# How to read a damped oscillation: spin loss in a magnetic layer

Many people expect a fading oscillation to mean that something is scattering or dissipating. This figure lets you test that expectation.

Electrons cross a ferromagnetic layer between two normal metals, with their spins initially perpendicular to the layer's magnetic axis. The curves come from a free-electron wave calculation with illustrative potentials, not those of a particular metal.

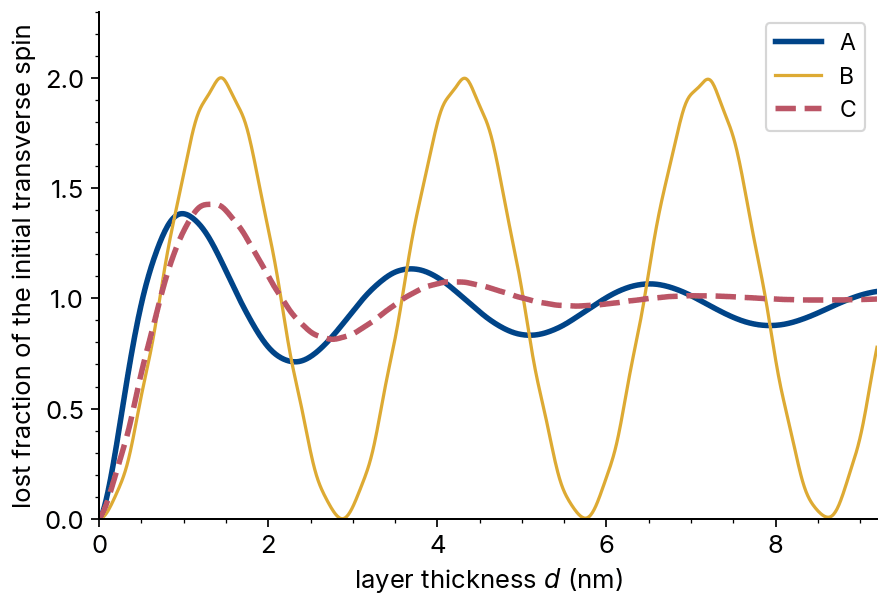

**1. Read the vertical scale.** The quantity is the loss of spin along its *initial* direction. At 0 the outgoing spin is unchanged, at 2 it is reversed, and at 1 nothing remains along that direction on balance. The missing spin has been transferred to the layer.

**2. Find the clock.** Yellow curve B follows electrons arriving head-on, without scattering. Their spins precess about the magnetic axis, so the distance between neighbouring yellow peaks is the thickness needed for one full turn. The peaks hardly shrink.

**3. Compare the two fading curves.** Both blue A and dashed C settle near 1. One of them contains no scattering at all. To find out which, measure each fall from a peak to the next trough.

For C, the first fall is about $1.43-0.81=0.62$ and the second about $1.08-0.97=0.11$. The ratio is 0.18. Another factor of 0.18 predicts a third fall of only 0.02, which matches the almost flat line beyond 7 nm. A constant factor per turn is exponential decay.

For A, the first two falls are about 0.67 and 0.30, a ratio of 0.45. If that factor were constant, the third fall would be 0.13. Measure it yourself, from the blue peak near 6.5 nm to the trough near 8 nm. It is clearly larger, so the fading is slowing down.

**4. Attach the physics.** C is the head-on beam with scattering added. The assumed mean free paths are 5 nm and 1 nm for the two spin components, and scattered electrons are taken to leave all their transverse spin in the layer. The transmitted signal needs both components, so its amplitude falls as

$$e^{-\frac12\left(\frac15+\frac11\right)d}=e^{-0.6d},\qquad d\text{ in nm}.$$

Over one turn of 2.9 nm this gives $e^{-1.74}\approx0.18$, the factor you measured.

A is the scattering-free curve. It averages over all directions of arrival. Slanted electrons precess at different rates per nanometre of thickness, so their spins emerge pointing in different directions and largely cancel. In 36 % of the channels, one spin component cannot propagate in the layer, and almost no transverse spin gets through. For thicker layers in this range, the remaining oscillation shrinks roughly as $1/d$.

When an oscillation fades, then, ask first whether each contributor is fading or whether many are drifting out of step. The successive falls give you a clue that the final level alone does not.